# Wall-controlled purge time from tail pressures: water on stainless steel at 80 °C

## Statement

Water leaves the wall at first-order rate $k_d$, returns to it through a linear readsorption conductance $K$, and is removed from the gas at volumetric rate $S$. With no storage in the gas, the wall inventory and the water partial pressure $p$ both decay at

$$k_{\rm slow}=\frac{k_d S}{S+K}.$$

The purge time from an initial tail pressure $p_1$ to a lower residual pressure $p_r$ is

$$t_p=\frac{1}{k_{\rm slow}}\ln\frac{p_1}{p_r}.$$

Let $\tau=1/k_{\rm slow}$ and $y=S\tau$. Two runs, $a$ and $b$, with $S_b>S_a$ and the same $k_d$ and $K$, determine both parameters:

$$k_d=\frac{S_b-S_a}{y_b-y_a},\qquad K=\frac{S_b y_a-S_a y_b}{y_b-y_a}.$$

**Premises.** The gas is ideal, well mixed and at the wall temperature $T$. Both $k_d$ and $K$ are independent of coverage and of $S$. No water enters during the purge. $K$ and $S$ are volumes per time, so $Kp/(k_BT)$ and $Sp/(k_BT)$ are molecules per time.

## Problem

The following readings are made for the exercise and rounded as data are. Time is counted from the first tail reading of each run.

| Run | $S$ (m³/s) | First reading (Pa) | Second reading (Pa) | Interval $\Delta t$ (s) |
|---|---|---|---|---|
| $a$ | 0.01 | 0.0171 | 0.00201 | 30 |
| $b$ | 0.04 | 0.0120 | 0.00162 | 10 |

Each pressure has an independent relative standard uncertainty $u=$ 0.02, rounding included. The intervals, the removal rates and the temperature are taken as exact.

Find $k_d$, $K$ and the number of water molecules $N_a$ on the wall at the first reading of run $a$. Then find the purge time at $S_c=$ 0.02 m³/s from a measured tail pressure of 0.0140 Pa, with the same relative uncertainty, to a specified residual pressure of 0.0001 Pa.

## Answer

The two tails give:

| Run | $\tau$ (s) | $y=S\tau$ (m³) | Standard uncertainty of $y$ (m³) |
|---|---|---|---|
| $a$ | 14.0 | 0.140 | 0.0019 |
| $b$ | 4.99 | 0.200 | 0.0028 |

The inferred quantities, with standard uncertainties, are:

- $k_d=$ 0.503 ± 0.028 s⁻¹
- $K=$ 0.0605 ± 0.0046 m³/s
- $N_a=$ 4.91 × 10¹⁷ ± 7.0 × 10¹⁵ molecules
- $t_p=$ 39.5 ± 0.42 s at $S_c$

These values belong to the made-up data set.

## Proof of the decay law

Let $N$ be the number of molecules on the wall and $Q=Nk_BT$. The wall and gas balances are

$$\dot Q=-k_dQ+Kp,\qquad V\dot p=k_dQ-(K+S)p,$$

where $V$ is the gas volume. Without gas storage the left side of the second balance is zero, so

$$p=\frac{k_dQ}{S+K}.$$

Adding the balances then gives $\dot Q=-Sp=-k_{\rm slow}Q$. Since $p$ is proportional to $Q$, it decays at the same rate. Setting $p_1e^{-k_{\rm slow}t_p}=p_r$ gives the purge time.

## Proof of the inversion

For readings $p_1$ and $p_2$ separated by $\Delta t$, let $L=\ln(p_1/p_2)$. Then $\tau=\Delta t/L$, and the decay law becomes

$$y=S\tau=\frac{S+K}{k_d}.$$

This is a straight line in $S$, with slope $1/k_d$ and intercept $K/k_d$. The line through the two points gives the stated formulas. The relation between $p$ and $Q$ also gives $Q=yp$, hence

$$N_a=\frac{y_a p_{a1}}{k_BT},$$

where $p_{a1}$ is the first reading of run $a$. This inventory needs neither $k_d$ nor $K$ separately.

## How the errors carry through

All uncertainties are propagated to first order. Two independent readings give $L$ a standard uncertainty $\sqrt2\,u$, so

$$\sigma_y=y\,\frac{\sqrt2\,u}{L}.$$

Write $D=y_b-y_a$. Differentiating the inversion formulas gives

$$\frac{\partial k_d}{\partial y_a}=\frac{k_d}{D},\quad \frac{\partial k_d}{\partial y_b}=-\frac{k_d}{D},\quad
\frac{\partial K}{\partial y_a}=\frac{S_b+K}{D},\quad \frac{\partial K}{\partial y_b}=-\frac{S_a+K}{D}.$$

The errors of $y_a$ and $y_b$ are independent. With standard uncertainties $\sigma_a$ and $\sigma_b$,

$$\sigma_{k_d}=\frac{k_d}{D}\sqrt{\sigma_a^2+\sigma_b^2},$$

$$\sigma_K=\frac1D\sqrt{(S_b+K)^2\sigma_a^2+(S_a+K)^2\sigma_b^2},$$

$$\operatorname{cov}(k_d,K)=\frac{k_d}{D^2}\left[(S_b+K)\sigma_a^2+(S_a+K)\sigma_b^2\right].$$

The covariance is positive, and the correlation coefficient is 0.985. An error that raises the inferred desorption rate therefore tends to raise the inferred readsorption conductance too.

For the inventory, $p_{a1}$ enters both directly and through $L_a$. The logarithmic derivatives of $N_a$ with respect to the first and second readings are $1-1/L_a$ and $1/L_a$, so

$$\frac{\sigma_{N_a}}{N_a}=u\sqrt{\left(1-\frac1{L_a}\right)^2+\frac1{L_a^2}}.$$

## Error of the predicted purge time

Because $y$ is linear in $S$, the prediction at $S_c$ is an interpolation:

$$\tau_c=\frac{w_ay_a+w_by_b}{S_c},\qquad w_a=\frac{S_b-S_c}{S_b-S_a},\qquad w_b=1-w_a.$$

Its standard uncertainty is

$$\sigma_{\tau_c}=\frac{\sqrt{w_a^2\sigma_a^2+w_b^2\sigma_b^2}}{S_c}.$$

The result is $\tau_c=$ 8.00 ± 0.078 s. Treating $k_d$ and $K$ as uncorrelated would give an uncertainty of 0.64 s, more than five times as large. The covariance must therefore accompany the two parameters when they are used for this prediction.

The plot below shows the relative standard uncertainty $\sigma_{\tau_c}/\tau_c$ against $S_c$, with and without the covariance, for the readings of the two runs and $u=$ 0.02. With the covariance, it is smallest between the two measured removal rates and grows on extrapolation to either side. Omitting the covariance overstates the uncertainty over the whole range shown.

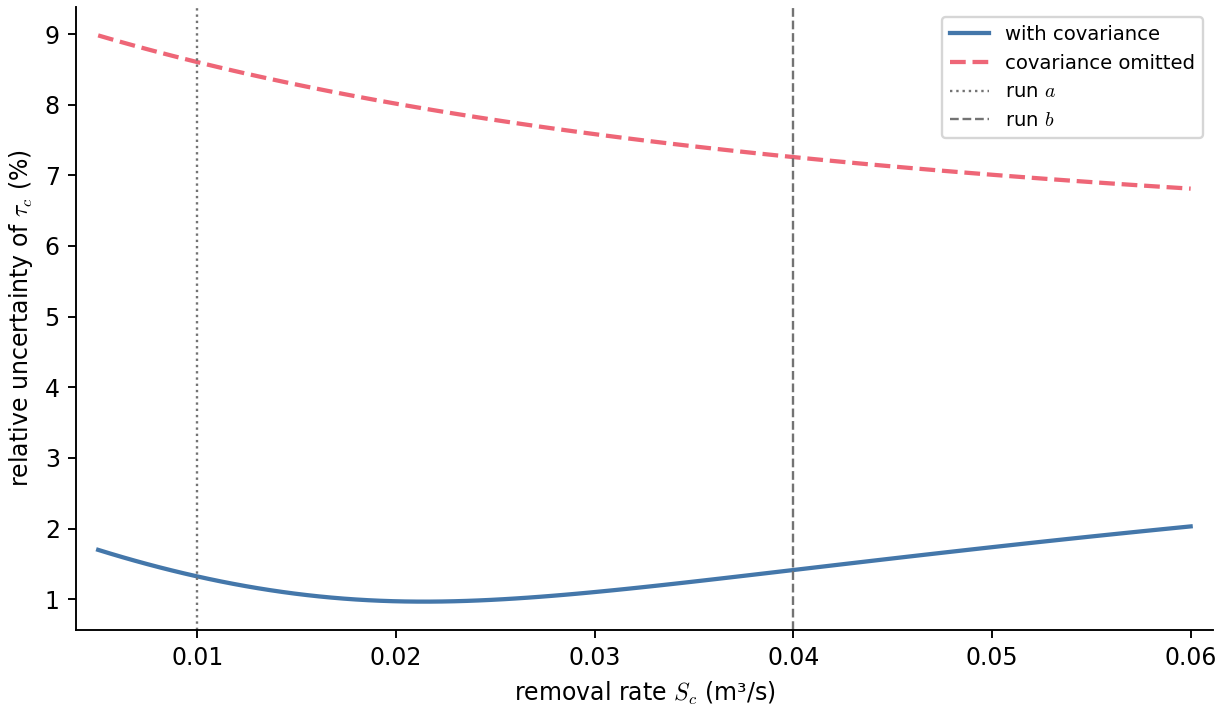

With $L_c=\ln(p_1/p_r)$ and an independent error in $p_1$,

$$\sigma_{t_p}^2=L_c^2\sigma_{\tau_c}^2+\tau_c^2u^2.$$

## Bound on the effect of gas storage

Let the gas volume be $V=$ 0.0002 m³, also given for the exercise. A mode proportional to $e^{-\lambda t}$ satisfies

$$(k_d-\lambda)(S+K-V\lambda)=k_dK.$$

The left side minus the right side is $k_dS>0$ at $\lambda=0$ and $-k_dK<0$ at $\lambda=k_d$. The slow root therefore lies between 0 and $k_d$. Expanding and dividing by $k_d\lambda$ gives

$$\frac S\lambda=\frac{S+K}{k_d}+V\left(1-\frac{\lambda}{k_d}\right).$$

Once the fast mode has decayed, storage thus raises each measured $y$ by an amount between 0 and $V$. The derivatives above bound the resulting first-order shifts: at most $k_dV/D=$ 0.0017 s⁻¹ in $k_d$, and at most $(S_b+K)V/D=$ 3.4 × 10⁻⁴ m³/s in $K$. Each bound is below a tenth of the corresponding standard uncertainty.